\section*{Premises and notation}

I want the conductivity of a thin metallic film whose surfaces reflect grazing electrons well and steep ones badly. The film fills $0<z<d$, and the field $\mathcal E$ points along $x$. An electron of charge $-e$ moves at polar angle $\theta$ to the surface normal and at azimuth $\varphi$ in the plane. I write $u=|\cos\theta|$, so $u\to0$ is grazing motion. The bulk mean free path is $\ell$, and
\begin{equation}
k=\frac d\ell ,\qquad b=\frac{4\pi h}{\lambda_F},
\end{equation}
where $h$ is the rms surface height and $\lambda_F$ the Fermi wavelength. The plain letter $k$ is this thickness ratio; wavevectors carry an index.

My premises are these.
\begin{enumerate}
\item The carriers are degenerate, in one isotropic parabolic band, with relaxation time $\tau$ and $\ell=v_F\tau$.
\item The response is linear in $\mathcal E$, and the distribution obeys the Boltzmann equation. Waves reflected at the two surfaces do not interfere, and $u$ is treated as continuous.
\item Both surfaces are impenetrable, with the same statistics. The height $\zeta$ about the mean plane is a Gaussian variable of zero mean and variance $h^2$.
\item Each surface element reflects with the phase of a flat wall at its local height.
\item Reflection is elastic and linear. The non-specular part has no memory of its incoming direction. This is how I put the short lateral correlation of the roughness into the model.
\end{enumerate}

\section*{Step 1: the specularity}

I take a wave falling on the lower surface, with normal wavevector $k_z=2\pi u/\lambda_F$. Its dependence on $z$ is $e^{-ik_zz}$. For a flat wall at height $\zeta$ the total wave has to vanish at $z=\zeta$. The reflected wave is therefore
\begin{equation}
-e^{-2ik_z\zeta}\,e^{ik_zz},
\end{equation}
since at $z=\zeta$ it equals $-e^{-ik_z\zeta}$ and cancels the incoming wave. Relative to a wall at $\zeta=0$, the reflected wave carries the extra phase
\begin{equation}
\phi=-2k_z\zeta=-\frac{4\pi u}{\lambda_F}\,\zeta .
\end{equation}

By premise 4 this holds element by element. The specular wave is the component of the reflected field with the incoming in-plane wavevector. Its amplitude is the surface average of $e^{i\phi}$, which for a large, statistically homogeneous surface I replace by the average over the height distribution:
\begin{equation}
\langle e^{i\phi}\rangle=\int_{-\infty}^{\infty}\frac{d\zeta}{\sqrt{2\pi}\,h}\,
e^{-\zeta^2/2h^2}\,e^{-2ik_z\zeta}.
\end{equation}
Completing the square in the exponent gives
\begin{equation}
-\frac{\zeta^2}{2h^2}-2ik_z\zeta
=-\frac{(\zeta+2ik_zh^2)^2}{2h^2}-2k_z^2h^2 .
\end{equation}
The integrand is entire and decays at large real part, so the contour can be shifted back to the real axis. The remaining Gaussian integrates to one, and $\langle e^{i\phi}\rangle=e^{-2k_z^2h^2}$.

The incoming and specular waves have the same $|k_z|$, so their flux ratio is the squared modulus of the amplitude:
\begin{equation}
p(u)=e^{-4k_z^2h^2}=e^{-b^2u^2}
=\exp\left[-\left(\frac{4\pi h\cos\theta}{\lambda_F}\right)^2\right].
\label{soffer}
\end{equation}
This is Soffer's angle-dependent specularity. Near grazing incidence $1-p\simeq b^2u^2$, so the loss vanishes quadratically in $u$. The thin-film law below comes from this quadratic zero.

\section*{Step 2: what the diffuse part does}

The fraction $1-p(u)$ still has to return into the film. Let $F_{\rm in}(u,\varphi)$ and $F_{\rm out}(u,\varphi)$ be the occupations at one energy. The flux normal to the surface per $du\,d\varphi$ is proportional to $uF$. With premise 5, the outgoing diffuse flux is the total diffuse flux $J$ times a fixed weight $W$:
\begin{equation}
uF_{\rm out}=u\,p\,F_{\rm in}+W(u,\varphi)\,J,\qquad
J=\int_0^{2\pi}\!d\varphi'\int_0^1\!du'\,u'[1-p(u')]F_{\rm in}(u',\varphi').
\end{equation}
Equilibrium must survive reflection. Setting $F_{\rm in}=F_{\rm out}$ equal to a constant fixes the weight:
\begin{equation}
W(u,\varphi)=\frac{u[1-p(u)]}{2\pi\int_0^1u'[1-p(u')]\,du'} .
\end{equation}
Its integral over $u$ and $\varphi$ is one, so particles are conserved.

The deviation $f_1$ that the field produces is proportional to $v_x$, hence to $\cos\varphi$. Its contribution to $J$ vanishes in the azimuthal integral. What remains is a purely specular condition,
\begin{equation}
f_1^{\rm out}(u,\varphi)=p(u)\,f_1^{\rm in}(u,\varphi).
\label{bc}
\end{equation}

\section*{Step 3: the Fuchs integral with $p(u)$ inside}

Writing $f=f_0+f_1$, the linear Boltzmann equation is
\begin{equation}
v_z\frac{\partial f_1}{\partial z}+\frac{f_1}{\tau}
=e\mathcal E v_x\frac{\partial f_0}{\partial\varepsilon}.
\end{equation}
I set $f_1=e\tau\mathcal E v_x(\partial f_0/\partial\varepsilon)\,g$, so that $g=1$ is the bulk solution. With $g_+$ for upward and $g_-$ for downward motion,
\begin{equation}
\ell u\,g_+'+g_+=1,\qquad -\ell u\,g_-'+g_-=1 .
\end{equation}
The solutions are
\begin{equation}
g_+=1-A\,e^{-z/\ell u},\qquad g_-=1-B\,e^{-(d-z)/\ell u}.
\end{equation}
With $E=e^{-k/u}$, condition \eqref{bc} at the two surfaces reads
\begin{equation}
1-A=p(1-BE),\qquad 1-B=p(1-AE).
\end{equation}
Subtracting gives $(A-B)(1+pE)=0$, so $A=B$, and then
\begin{equation}
A=\frac{1-p}{1-pE}.
\end{equation}

Averaging $g_+$ or $g_-$ over the thickness uses $d^{-1}\int_0^d e^{-z/\ell u}dz=(u/k)(1-E)$. Both directions give the same average,
\begin{equation}
G(u)=1-\frac uk\,\frac{(1-p)(1-E)}{1-pE}.
\label{G}
\end{equation}
The current carries a second factor $v_x$, so each direction has weight $v_x^2\propto(1-u^2)\cos^2\varphi$. The azimuthal factor is common to film and bulk, and $\int_0^1(1-u^2)du=2/3$. With $\sigma$ the thickness-averaged conductivity and $\sigma_0$ the bulk one,
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac32\int_0^1(1-u^2)\,G(u)\,du .
\label{fuchs}
\end{equation}

The form \eqref{G} hides a competition that I prefer to see. I define
\begin{equation}
s=\frac ku,\qquad w=b^2u^2 ,
\end{equation}
so that $E=e^{-s}$ and $p=e^{-w}$. Since $1-pE=(1-p)+p(1-E)$, dividing numerator and denominator of the fraction by $(1-p)(1-E)$ gives
\begin{equation}
G=1-\frac1D,\qquad
D=\frac{s}{1-e^{-s}}+\frac{s}{e^{w}-1}.
\label{D}
\end{equation}
Here $s$ is the path length across the film in units of $\ell$, and $w$ sets the diffuse loss per surface collision.

\section*{Step 4: the law for constant specularity}

For comparison I first hold $p<1$ fixed. In \eqref{D} I then use $1/(e^w-1)=p/(1-p)$. For small $s$,
\begin{equation}
D=1+\frac s2+\frac{p}{1-p}\,s+O(s^2),\qquad
G=c\,s+O(s^2),\qquad c=\frac{1+p}{2(1-p)} .
\end{equation}
Changing variables to $s=k/u$ in \eqref{fuchs} gives
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac{3k}{2}\int_k^\infty
\left(1-\frac{k^2}{s^2}\right)\frac{G}{s^2}\,ds .
\end{equation}
The part $s>1$ of the integral is bounded, because $0\le G\le1$. On $k<s<1$ the ratio $G/s^2$ is $c/s$ plus a bounded function, which gives $c\ln(1/k)+O(1)$. The term with $k^2/s^2$ adds $O(1)$. Hence
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac34\,\frac{1+p}{1-p}\,k\ln\frac1k+O(k),
\qquad k\to0,\quad p<1\ \text{fixed}.
\label{log}
\end{equation}
The prefactor diverges as $p\to1$. With \eqref{soffer}, $p$ does tend to one at grazing angles, so \eqref{log} cannot be carried over and I have to redo the limit.

\section*{Step 5: scaling with the Soffer specularity}

Bulk scattering and surface scattering compete equally where $s=w$:
\begin{equation}
\frac{k}{u_*}=b^2u_*^2\quad\Longrightarrow\quad
u_*=\left(\frac{k}{b^2}\right)^{1/3}.
\end{equation}
I substitute $u=u_*x$. Both small quantities then share one parameter:
\begin{equation}
s=\frac{\delta}{x},\qquad w=\delta x^2,\qquad \delta=(kb)^{2/3}.
\end{equation}
Indeed $k/u_*=k^{2/3}b^{2/3}$, and $b^2u_*^2$ is the same number. The Fuchs integral becomes
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac32\,u_*\int_0^{1/u_*}
(1-u_*^2x^2)\,G\,dx .
\label{scaled}
\end{equation}

At fixed $x>0$ and $\delta\to0$ both $s$ and $w$ vanish. Then $s/(1-e^{-s})\to1$ and $s/(e^w-1)\to s/w=x^{-3}$, so
\begin{equation}
G\to1-\frac{1}{1+x^{-3}}=\frac{1}{1+x^3}.
\label{kernel}
\end{equation}
In the original variables this is $s/(s+w)$, the share of bulk scattering in the total scattering per traverse.

To take the limit under the integral I need control of large $x$. Three elementary inequalities suffice:
\begin{equation}
1-e^{-s}\le s,\qquad 1-e^{-s}\ge\frac{s}{1+s},\qquad e^w-1\ge w .
\end{equation}
The second follows from $e^s\ge1+s$. The first gives $D\ge1$, hence $0\le G\le1$. The other two give $D-1\le s+s/w$. Since $1-1/D\le D-1$ for $D\ge1$,
\begin{equation}
0\le G\le \frac{\delta}{x}+\frac{1}{x^3}.
\end{equation}

I now cut the integral in \eqref{scaled} at some fixed $X\ge1$. Below $X$ the integrand is bounded by one and converges pointwise. By bounded convergence this part tends to $\int_0^X dx/(1+x^3)$ as $u_*$ and $\delta$ vanish. Above $X$ the contribution is at most
\begin{equation}
\int_X^{1/u_*}\left(\frac{\delta}{x}+\frac1{x^3}\right)dx
\le\delta\ln\frac1{u_*}+\frac1{2X^2}.
\end{equation}
If $\delta\ln(1/u_*)\to0$, the first term disappears in the limit, and letting $X\to\infty$ afterwards removes the second. What is left is a pure number times $u_*$:
\begin{equation}
\frac{\sigma}{\sigma_0}\simeq\frac32\,u_*\,I_0,\qquad
I_0=\int_0^\infty\frac{dx}{1+x^3}.
\end{equation}

\section*{Step 6: the number in front}

The substitution $x\to1/x$ turns $I_0$ into $\int_0^\infty x\,dx/(1+x^3)$. I add the two forms and use $1+x^3=(1+x)(x^2-x+1)$:
\begin{equation}
2I_0=\int_0^\infty\frac{dx}{x^2-x+1}
=\frac{2}{\sqrt3}\left[\arctan\frac{2x-1}{\sqrt3}\right]_0^\infty
=\frac{2}{\sqrt3}\left(\frac\pi2+\frac\pi6\right)=\frac{4\pi}{3\sqrt3}.
\end{equation}
So $I_0=2\pi/(3\sqrt3)$, and the thin-film law is
\begin{equation}
\boxed{\;\frac{\sigma}{\sigma_0}\simeq\frac{\pi}{\sqrt3}
\left(\frac{k}{b^2}\right)^{1/3}\;}
\label{law}
\end{equation}

The conditions used were $u_*\ll1$, which is $k\ll b^2$; $\delta\ll1$, which is $kb\ll1$; and $\delta\ln(1/u_*)\ll1$. Because $b^2u_*^2=\delta$,
\begin{equation}
\delta\ln\frac1{u_*}=\delta\ln b+\frac{\delta}{2}\ln\frac1\delta .
\end{equation}
The last term vanishes with $\delta$. For $b\le1$ the third condition therefore follows from the second. For $b>1$ it asks in addition that $(kb)^{2/3}\ln b\ll1$. At fixed $b$ all three hold as $k\to0$.

At fixed $\ell$, \eqref{law} gives $\sigma\propto d^{1/3}$. At fixed $d$ and carrier density, $\sigma_0\propto\ell$ gives $\sigma\propto\ell^{2/3}$. Under \eqref{log} the leading conductivity depends on $\ell$ through the logarithm alone.

I also want the corrections that come from the weight and the upper limit. Keeping the kernel \eqref{kernel} but restoring the weight $1-u^2$ and the upper limit $u=1$,
\begin{equation}
\frac32\int_0^1\frac{(1-u^2)\,du}{1+u^3/u_*^3}
=\frac{\pi}{\sqrt3}u_*-\frac{u_*^3}{2}\ln\left(1+u_*^{-3}\right)-T,
\qquad 0<T<\frac34u_*^3 .
\label{corr}
\end{equation}
The logarithm comes from the $u^2$ term, whose integrand is a total derivative. The piece $T$ is the missing tail $\frac32\int_1^\infty du/(1+u^3/u_*^3)$, bounded by dropping the 1 in the denominator. Both corrections lower the conductivity.

\section*{Numerical illustration: a model bismuth film}

I treat a bismuth film as a model system with one isotropic band. I assume a Fermi wavelength of 30 nm, an rms height of 1 nm on both surfaces and a bulk mean free path of 0.1 cm. The film is 1000 nm thick. The roughness parameter and thickness ratio are
\begin{equation}
b=\frac{4\pi h}{\lambda_F},\qquad k=\frac d\ell,
\end{equation}
with values $b=$ 0.419 and $k=$ 0.00100.

First I check the conditions. I find $k/b^2=$ 0.00570 and $kb=$ 4.19 × 10⁻⁴. Since $b<1$, no separate logarithmic condition is needed. The crossover lies at $u_*=$ 0.179, that is, 10 degrees away from the film plane. Standing waves between hard walls have $k_z=n\pi/d$, hence $u_n=n\lambda_F/2d$. About 12 of them fit below $u_*$, which is the sense in which I treat $u$ as continuous here.

The law \eqref{law} then gives $\sigma/\sigma_0=$ 0.324. Numerical integration of the full expression \eqref{fuchs}, with \eqref{soffer} inserted, gives 0.305. The law lies above the integral by 6.2 percent. The absolute difference is 0.0190; in \eqref{corr} the logarithmic term supplies 0.0147, and the tail supplies at most 0.00427.

With fully diffuse surfaces, $p=0$, the same integral at the same $k$ gives 0.00550. In this model specular reflection with $p(u)$ from \eqref{soffer}, compared with $p=0$, thus raises the film conductivity by a factor of 55.

As the film gets thinner, the full integral with $p(u)$ closes in on the law \eqref{law} from below, while the result for diffuse surfaces drops much more steeply. Towards thick films the law overshoots and even exceeds the bulk value, $\sigma/\sigma_0=1$. The curves show $\sigma/\sigma_0$ against $d$ on logarithmic axes, with $\lambda_F=$ 30 nm, $h=$ 1 nm and $\ell=$ 0.1 cm held fixed.

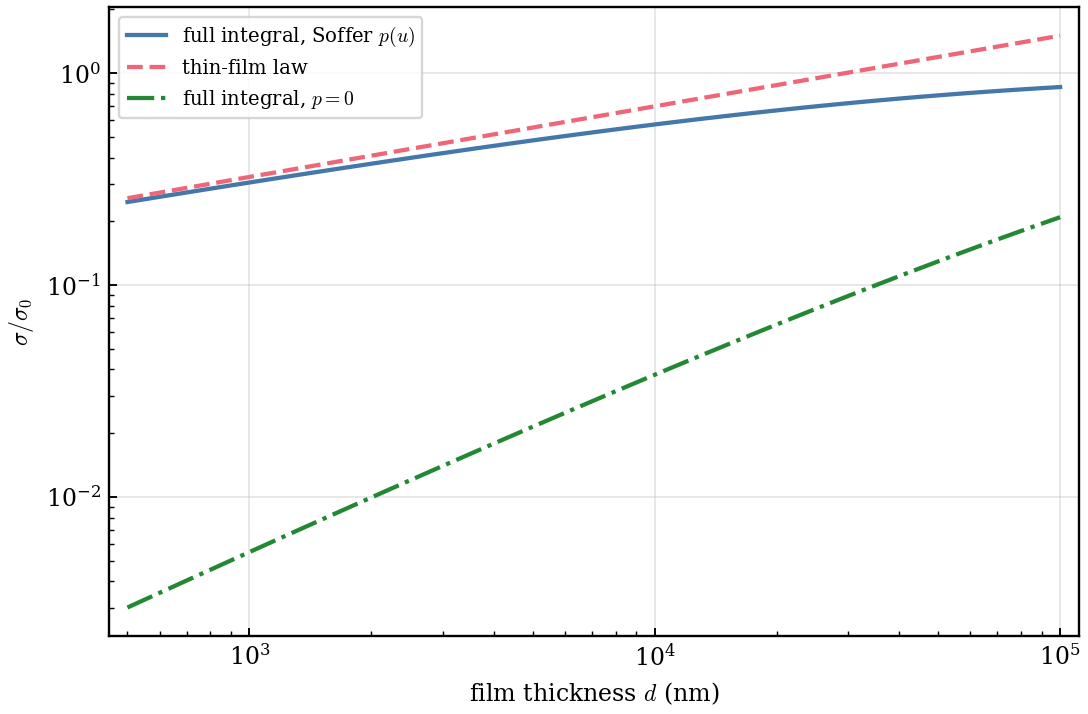

